# The cubic 4f crystal field and the splitting of the Ce³⁺ ground level

## Problem and conventions

Take Ce³⁺ on a calcium site of CaF₂, described as one 4f electron ($l=3$, $s=1/2$) outside closed shells. The seven orbitals share one radial function. The site is taken to have full cubic symmetry $O_h$, with $x$, $y$ and $z$ along the fourfold axes. With angular momenta in units of $\hbar$,

$$H=\zeta\,\mathbf l\cdot\mathbf s+V,\qquad \zeta>0,$$

where $V(\mathbf r)$ is the potential energy of the electron in the field of its surroundings. The operator $\mathbf l\cdot\mathbf s=\tfrac12[J(J+1)-l(l+1)-s(s+1)]$ equals $-2$ for $J=5/2$ and $3/2$ for $J=7/2$. The level $^2F_{5/2}$ therefore lies $7\zeta/2$ below $^2F_{7/2}$. We seek the form of $V$ and the splitting it produces in $^2F_{5/2}$.

**Wybourne's convention** expands the radial average of $V$ as

$$V=\sum_{k,q}B^k_q\,C^k_q,\qquad C^k_q=\sqrt{\frac{4\pi}{2k+1}}\;Y_{kq},$$

with Condon–Shortley phases. Between f orbitals, parity and the triangle rule leave $k=0,2,4,6$. We drop $k=0$, which shifts all states equally. The fourfold axis along $z$ restricts $q$ to $0,\pm4$, and the mirror $y\to-y$ makes $B^k_4=B^k_{-4}$ real. With $u=\cos\theta$, the functions needed are the Legendre polynomials $C^k_0=P_k(u)$ and

$$\begin{aligned}C^4_4+C^4_{-4}&=\frac{\sqrt{70}}{8}(1-u^2)^2\cos4\phi,\\ C^6_4+C^6_{-4}&=\frac{3\sqrt{14}}{16}(1-u^2)^2(11u^2-1)\cos4\phi.\end{aligned}\tag{1}$$

**Stevens's convention** writes $V=\sum A_{kq}\,p_{kq}$, using polynomials with integer coefficients:

$$\begin{aligned}p_{40}&=35z^4-30z^2r^2+3r^4,\\ p_{44}&=x^4-6x^2y^2+y^4,\\ p_{60}&=231z^6-315z^4r^2+105z^2r^4-5r^6,\\ p_{64}&=(11z^2-r^2)\,p_{44}.\end{aligned}$$

> **Predict.** Every Legendre polynomial satisfies $P_k(1)=1$. Evaluate $p_{40}$ and $p_{60}$ on the $z$ axis. Which factors connect the two conventions?

On that axis the values are $8r^4$ and $16r^6$, so $p_{40}=8r^4P_4$ and $p_{60}=16r^6P_6$. Also $p_{44}=r^4(1-u^2)^2\cos4\phi$. Averaging over the radial function and comparing with (1) gives the link:

$$\begin{aligned}B^4_0&=8A_{40}\langle r^4\rangle, & B^4_4&=\frac{8}{\sqrt{70}}A_{44}\langle r^4\rangle,\\ B^6_0&=16A_{60}\langle r^6\rangle, & B^6_4&=\frac{16}{3\sqrt{14}}A_{64}\langle r^6\rangle.\end{aligned}\tag{2}$$

We use Bethe's labels for the cubic double group and omit parity labels. The six states of $J=5/2$ form a doublet $\Gamma_7$ and a quartet $\Gamma_8$, and we define $\Delta=E(\Gamma_8)-E(\Gamma_7)$.

## Route A: harmonic polynomials and operator equivalents

### A1. Build the potential

Assume that the charges producing $V$ lie outside the region occupied by the electron. Then $\nabla^2V=0$, and the part of rank $k$ is a harmonic polynomial of degree $k$.

The operations of $O_h$ permute $x,y,z$ and change their signs. An invariant polynomial is thus symmetric in $x^2,y^2,z^2$. By the fundamental theorem of symmetric polynomials it can be built from

$$r^2,\qquad S=x^4+y^4+z^4,\qquad T=x^2y^2z^2.$$

> **Predict.** How many independent harmonic invariants are there of degree 2, of degree 4 and of degree 6?

There are none of degree 2, because the single candidate has $\nabla^2r^2=6$. At degree 4, $\nabla^2S=12r^2$ and $\nabla^2r^4=20r^2$ leave one combination:

$$K_4=S-\tfrac35r^4.$$

At degree 6 we need

$$\nabla^2T=r^4-S,\qquad \nabla^2(r^2S)=22S+12r^4,\qquad \nabla^2r^6=42r^4.$$

Cancelling the terms in $S$ and in $r^4$ imposes two conditions on three coefficients, which again leaves one combination:

$$K_6=T+\tfrac1{22}r^2S-\tfrac{17}{462}r^6.$$

Multiplying out the Stevens polynomials shows that

$$p_{40}+5p_{44}=20K_4,\qquad p_{60}-21p_{64}=1848K_6.$$

Hence $A_{44}=5A_{40}$ and $A_{64}=-21A_{60}$. By (2), the Wybourne ratios are $5/\sqrt{70}$ and $-21/(3\sqrt{14})$, that is,

$$\boxed{B^4_4=\sqrt{\tfrac5{14}}\,B^4_0,\qquad B^6_4=-\sqrt{\tfrac72}\,B^6_0.}\tag{3}$$

### A2. Replace polynomials by operators

Now assume that the matrix elements of $V$ are small compared with $7\zeta/2$. First-order degenerate perturbation theory then requires the matrix of $V$ among the six states $|M\rangle$ of $J=5/2$.

> **Predict.** The potential has two free parameters, $A_{40}$ and $A_{60}$. Do both enter this matrix?

The Wigner–Eckart theorem requires $k\le2J=5$, so rank 6 drops out. The same theorem makes any two rank-4 tensors proportional within the level, with one constant for all components. Replacing $x,y,z$ in $p_{4q}$ by $J_x,J_y,J_z$ and symmetrising the products gives such a tensor, the Stevens operators:

$$\begin{aligned}O_4^0&=35J_z^4-[30J(J+1)-25]J_z^2+3J^2(J+1)^2-6J(J+1),\\ O_4^4&=\tfrac12(J_+^4+J_-^4).\end{aligned}$$

The Stevens factor $\beta_J$ is defined by the replacement $p_{4q}\to\beta_J\langle r^4\rangle O_4^q$. Within the level,

$$V=B_4\,(O_4^0+5O_4^4),\qquad B_4=\beta_JA_{40}\langle r^4\rangle=\tfrac18\beta_JB^4_0.\tag{4}$$

The Stevens parameter $B_4$ includes $\beta_J$, whereas the Wybourne parameter $B^4_0$ does not. Inserting $J=5/2$, the diagonal elements of $O_4^0$ are $60$, $-180$ and $120$ for $|M|=5/2$, $3/2$ and $1/2$.

### A3. Find the Stevens factor

One nonzero matrix element fixes $\beta_J$. Choose $M=5/2$, for which Clebsch–Gordan coupling gives

$$|\tfrac52\rangle=\sqrt{\tfrac67}\,Y_{33}\!\downarrow-\sqrt{\tfrac17}\,Y_{32}\!\uparrow.$$

The spin states are orthogonal, so the angular density is

$$\frac67\cdot\frac{35}{64\pi}\sin^6\theta+\frac17\cdot\frac{105}{32\pi}\sin^4\theta\cos^2\theta=\frac{15}{32\pi}\sin^4\theta.$$

> **Predict.** This density peaks at the equator, where $P_4(0)=3/8$. What sign do you expect for $\beta_J$?

The integral confirms a positive sign:

$$\frac{\langle p_{40}\rangle}{\langle r^4\rangle}=\frac{15}{16}\int_{-1}^1(1-u^2)^2(35u^4-30u^2+3)\,du=\frac8{21}.$$

This must equal $60\beta_J$, so $\beta_J=2/315$.

### A4. Diagonalise

The operator $O_4^4$ changes $M$ by four. It connects $5/2$ with $-3/2$, and $-5/2$ with $3/2$. The states $M=\pm1/2$ have no partner and keep the energy $120B_4$.

Four successive raising steps from $M=-3/2$ give

$$\langle\tfrac52|O_4^4|-\tfrac32\rangle=\tfrac12\sqrt8\cdot3\cdot\sqrt8\cdot\sqrt5=12\sqrt5.$$

Each connected pair therefore has the matrix

$$60B_4\begin{pmatrix}1&\sqrt5\\ \sqrt5&-3\end{pmatrix}.$$

> **Predict.** The six states must form a quartet and a doublet. Use this and the trace to guess both eigenvalues.

One eigenvalue must be $120B_4$ to complete the quartet, and the trace then requires $-240B_4$ for the other. Directly, the matrix in parentheses has trace $-2$ and determinant $-8$, hence eigenvalues $2$ and $-4$. Thus $E(\Gamma_8)=120B_4$ and $E(\Gamma_7)=-240B_4$, measured from the unsplit level. With (4),

$$\boxed{\Delta=360B_4=360\cdot\frac2{315}\cdot\frac{B^4_0}8=\frac27B^4_0.}\tag{5}$$

## Route B: cubic orbitals first, spin–orbit coupling second

This route starts again from the Wybourne expansion and uses no result of Route A.

### B1. Compare two directions

A threefold rotation about a body diagonal carries the $z$ axis into the $x$ axis. Rotations do not mix ranks, so each rank of $V$ must have the same value in those two directions.

> **Predict.** Along $z$, the functions in (1) vanish. Along $x$, set $u=0$ and $\phi=0$. What does equating the two values give for each rank?

With $P_2(0)=-1/2$, $P_4(0)=3/8$ and $P_6(0)=-5/16$, the conditions are

$$B^2_0=-\tfrac12B^2_0,\qquad B^4_0=\tfrac38B^4_0+\tfrac{\sqrt{70}}8B^4_4,\qquad B^6_0=-\tfrac5{16}B^6_0-\tfrac{3\sqrt{14}}{16}B^6_4.$$

Their solutions are $B^2_0=0$, $B^4_4=\sqrt{5/14}\,B^4_0$ and $B^6_4=-\sqrt{7/2}\,B^6_0$, which reproduces (3). The potential becomes

$$V=B^4_0\left[P_4+\tfrac58(1-u^2)^2\cos4\phi\right]+B^6_0\left[P_6-\tfrac{21}{16}(1-u^2)^2(11u^2-1)\cos4\phi\right].\tag{6}$$

### B2. Find the orbital energies

Leave spin aside for now. The f orbitals form three cubic representations:

- $a_{2u}$: the function $xyz$;
- $t_{1u}$: $f_z=z(5z^2-3r^2)$ and its cyclic partners $f_x$, $f_y$;
- $t_{2u}$: $z(x^2-y^2)$ and its cyclic partners.

Each representation occurs once. By Schur's lemma $V$ is diagonal in this basis, and one average per representation gives its energy.

The orbital $f_z$ has no dependence on $\phi$, and its normalised density in $u$ is $\tfrac72P_3^2$. Integration over $-1\le u\le1$ gives $\langle P_4\rangle=2/11$ and $\langle P_6\rangle=100/429$.

The orbitals $z(x^2-y^2)$ and $xyz$ share the density $\tfrac{105}{16}u^2(1-u^2)^2$, for which

$$\langle P_4\rangle=-\tfrac7{33},\qquad\langle P_6\rangle=\tfrac{10}{143},$$

$$\langle(1-u^2)^2\rangle=\tfrac{16}{33},\qquad\langle(1-u^2)^2(11u^2-1)\rangle=\tfrac{320}{429}.$$

> **Predict.** These two orbitals have the same distribution in $\theta$. Which part of (6) separates them?

The terms in $\cos4\phi$ do. The azimuthal densities are proportional to $\cos^22\phi$ and $\sin^22\phi$, so $\langle\cos4\phi\rangle$ is $+1/2$ for $t_{2u}$ and $-1/2$ for $a_{2u}$. Collecting terms gives

$$\begin{aligned}\varepsilon(a_{2u})&=-\tfrac4{11}B^4_0+\tfrac{80}{143}B^6_0,\\ \varepsilon(t_{1u})&=\tfrac2{11}B^4_0+\tfrac{100}{429}B^6_0,\\ \varepsilon(t_{2u})&=-\tfrac2{33}B^4_0-\tfrac{60}{143}B^6_0.\end{aligned}\tag{7}$$

### B3. Add the spin

Spin $1/2$ transforms as $\Gamma_6$. The multiplication rules of the cubic double group are

$$a_{2u}\otimes\Gamma_6=\Gamma_7,\qquad t_{1u}\otimes\Gamma_6=\Gamma_6+\Gamma_8,\qquad t_{2u}\otimes\Gamma_6=\Gamma_7+\Gamma_8.$$

The Hamiltonian thus reduces to a single $\Gamma_6$ energy and two $2\times2$ problems. The $\Gamma_7$ problem mixes $a_{2u}$ with $t_{2u}$, and the $\Gamma_8$ problem mixes $t_{1u}$ with $t_{2u}$. Since $J=7/2$ contains $\Gamma_6+\Gamma_7+\Gamma_8$, each problem has one state of $J=5/2$ and one of $J=7/2$.

Let a state have weight $w$ in $J=5/2$. Its mean spin–orbit value is $-2w+\tfrac32(1-w)$, so

$$w=\frac{3-2\langle\mathbf l\cdot\mathbf s\rangle}7.\tag{8}$$

> **Predict.** What is $\langle\mathbf l\rangle$ in the real orbital $xyz$, and what weight follows?

A real orbital has $\langle\mathbf l\rangle=0$. The $\Gamma_7$ state built on $a_{2u}$ therefore has $w_7=3/7$.

For $t_{1u}$, apply $l_z=-i(x\partial_y-y\partial_x)$:

$$l_zf_x=-\tfrac32\,i f_y+\tfrac{15}2\,i\,y(x^2-z^2).$$

The last term belongs to $t_{2u}$. Compare the first with the relation $l_zx=iy$ for p orbitals, and permute the axes cyclically. Within $t_{1u}$, $\mathbf l$ acts as $-\tfrac32\mathbf l'$, where $\mathbf l'$ is an angular momentum of magnitude 1.

The quartet is the state in which $\mathbf l'$ and $\mathbf s$ couple to $3/2$, so $\mathbf l'\cdot\mathbf s=1/2$. Then $\langle\mathbf l\cdot\mathbf s\rangle=-3/4$, and (8) gives $w_8=9/14$.

### B4. Assemble the levels

Define the orbital gaps

$$\delta_7=\varepsilon(a_{2u})-\varepsilon(t_{2u}),\qquad\delta_8=\varepsilon(t_{1u})-\varepsilon(t_{2u}).$$

In either problem, $V$ equals $\varepsilon(t_{2u})$ plus $\delta$ times the projector on the state just studied. With a suitable choice of phases, that state has components $(\sqrt w,\sqrt{1-w})$ in the basis $J=5/2,\,7/2$. Hence

$$H=\varepsilon(t_{2u})+\begin{pmatrix}-2\zeta+w\delta&\sqrt{w(1-w)}\,\delta\\ \sqrt{w(1-w)}\,\delta&\tfrac32\zeta+(1-w)\delta\end{pmatrix}.\tag{9}$$

For $|\delta|\ll7\zeta/2$, the first-order energy of the lower state is the upper left element together with $\varepsilon(t_{2u})$.

> **Predict.** All three energies in (7) contain $B^6_0$. What happens to it in the weighted averages?

It cancels in both:

$$\begin{aligned}E(\Gamma_7)+2\zeta&=\tfrac37\varepsilon(a_{2u})+\tfrac47\varepsilon(t_{2u})=-\tfrac4{21}B^4_0,\\ E(\Gamma_8)+2\zeta&=\tfrac9{14}\varepsilon(t_{1u})+\tfrac5{14}\varepsilon(t_{2u})=\tfrac2{21}B^4_0.\end{aligned}$$

Subtraction gives

$$\boxed{\Delta=\tfrac27B^4_0,}$$

in agreement with (5). No Stevens factor entered this calculation, so equating it to $360\beta_JB^4_0/8$ checks the value $\beta_J=2/315$ independently.

### B5. Keep the mixing of the two levels

The lower eigenvalue of (9), for any ratio $\delta/\zeta$, is

$$E=\varepsilon(t_{2u})+\frac\delta2-\frac\zeta4-\frac12\sqrt{\left[\tfrac72\zeta+(1-2w)\delta\right]^2+4w(1-w)\delta^2}.\tag{10}$$

Expanding in $\delta/\zeta$ gives the second-order shift $-2w(1-w)\delta^2/(7\zeta)$. Inserting the two weights,

$$\Delta=\frac27B^4_0+\frac{48\delta_7^2-45\delta_8^2}{686\,\zeta}+\dots\tag{11}$$

Through $\delta_7$ and $\delta_8$, the rank-6 parameter enters the splitting at second order.

## What each route assumes

**Both routes** assume one electron confined to the 4f shell, one radial function and one constant $\zeta$. Both take $V$ to be a local, spin-independent potential of symmetry $O_h$. The ratios (3) follow from that symmetry and the choice of axes, whatever the strength of the field. The link (2) follows from the definitions of the two expansions.

**Route A** assumes a source-free potential, which lets each parameter be written as a coefficient $A_{kq}$ times a moment $\langle r^k\rangle$. It restricts the states to $J=5/2$ before it computes any energy, and it relies on the Wigner–Eckart theorem within that level. Its splitting is therefore of first order in $V$ from the outset.

**Route B** places no condition on the radial dependence of $V$, because it treats $B^4_0$ and $B^6_0$ as given radial averages. It relies on Schur's lemma and the multiplication rules of the double group, and it keeps all fourteen states. The weak-field premise $|\delta_7|,|\delta_8|\ll7\zeta/2$ is needed for the first-order result and for (11), but not for (10).

> **Predict.** Turn the $x$ and $y$ axes by $\pi/4$ about $z$. Which results change?

The turn reverses the sign of $\cos4\phi$, so both ratios in (3) change sign. The parameters $B^4_0$ and $B^6_0$ and all the energies stay the same.

## A point-charge model of the CaF₂ site

In the fluorite structure, eight fluoride ions surround the calcium site at the corners of a cube, at distance $R=\sqrt3\,a/4$. The compiled lattice constant $a$ = 5.466 Å (listed by Råsander, 2015) gives $R$ = 2.37 Å.

As a model, keep these eight neighbours at their host positions, treat each as a point charge $-e$, and omit all other ions. Every corner has $u=\pm1/\sqrt3$. For $r<R$, the Legendre expansion of the Coulomb energy gives

$$B^k_0=\frac{e^2}{4\pi\varepsilon_0}\frac{\langle r^k\rangle}{R^{k+1}}\;8P_k(1/\sqrt3).$$

> **Predict.** Given $P_4(1/\sqrt3)=-7/18$ and $P_6(1/\sqrt3)=2/9$, is the doublet or the quartet lower at first order?

The parameters are

$$B^4_0=-\frac{28}9\frac{e^2\langle r^4\rangle}{4\pi\varepsilon_0R^5},\qquad B^6_0=\frac{16}9\frac{e^2\langle r^6\rangle}{4\pi\varepsilon_0R^7}.$$

Since $B^4_0<0$, equation (5) makes $\Delta$ negative and puts the quartet $\Gamma_8$ lower.

Take the assumed model values $\langle r^4\rangle$ = 0.3 Å⁴, $\langle r^6\rangle$ = 0.5 Å⁶ and $\zeta$ = 80 meV. The following results belong to this model.

| Quantity | Value (meV) |
|---|---|
| Wybourne $B^4_0$ | −181 |
| Wybourne $B^6_0$ | 30.8 |
| $A_{40}\langle r^4\rangle$ | −22.6 |
| Stevens $B_4$ | −0.144 |
| Orbital gap $\delta_7$ | 84.9 |
| Orbital gap $\delta_8$ | −23.8 |
| Spin–orbit gap $7\zeta/2$ | 280 |
| $\Delta$ at first order, from (5) | −51.7 |
| $\Delta$ through second order, from (11) | −45.9 |
| $\Delta$ from (10) | −46.2 |

Mixing with $J=7/2$ leaves the quartet lowest and reduces the magnitude of the splitting by 11 percent. Inverting the first-order formula with the splitting from (10) would give an apparent $B^4_0$ of −162 meV, in place of the model's −181 meV.

The splitting $\Delta$ is plotted against $\zeta$, with $B^4_0$ = −181 meV and $B^6_0$ = 30.8 meV held fixed. The full result from (10) approaches the first-order value $\tfrac27B^4_0$ at large $\zeta$ and shrinks in magnitude as $\zeta$ falls, with the quartet lower throughout. The second-order formula (11) follows it closely at the model's $\zeta$ = 80 meV, but overestimates the reduction markedly once $7\zeta/2$ is comparable to the orbital gap $\delta_7$ or smaller.

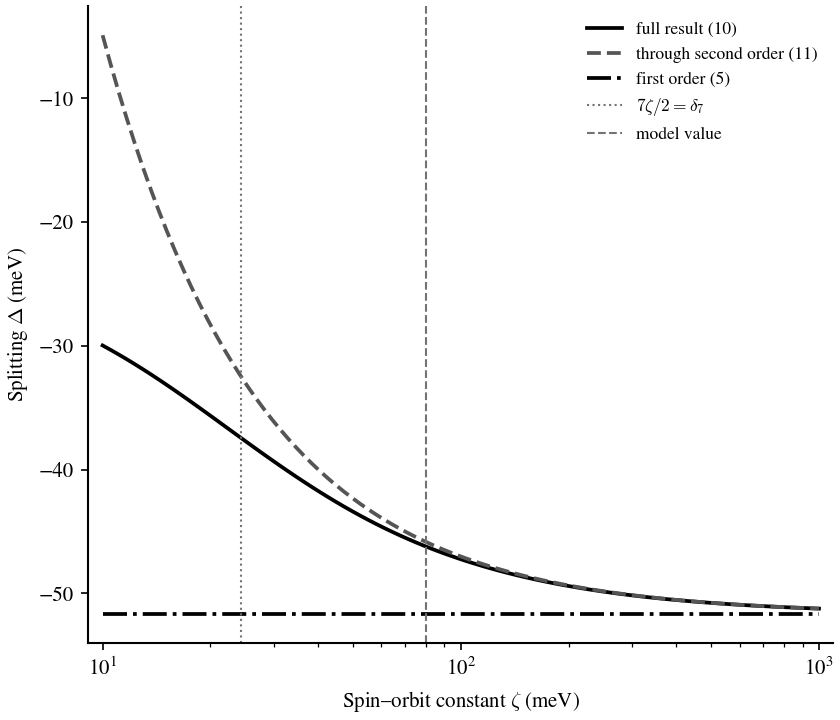

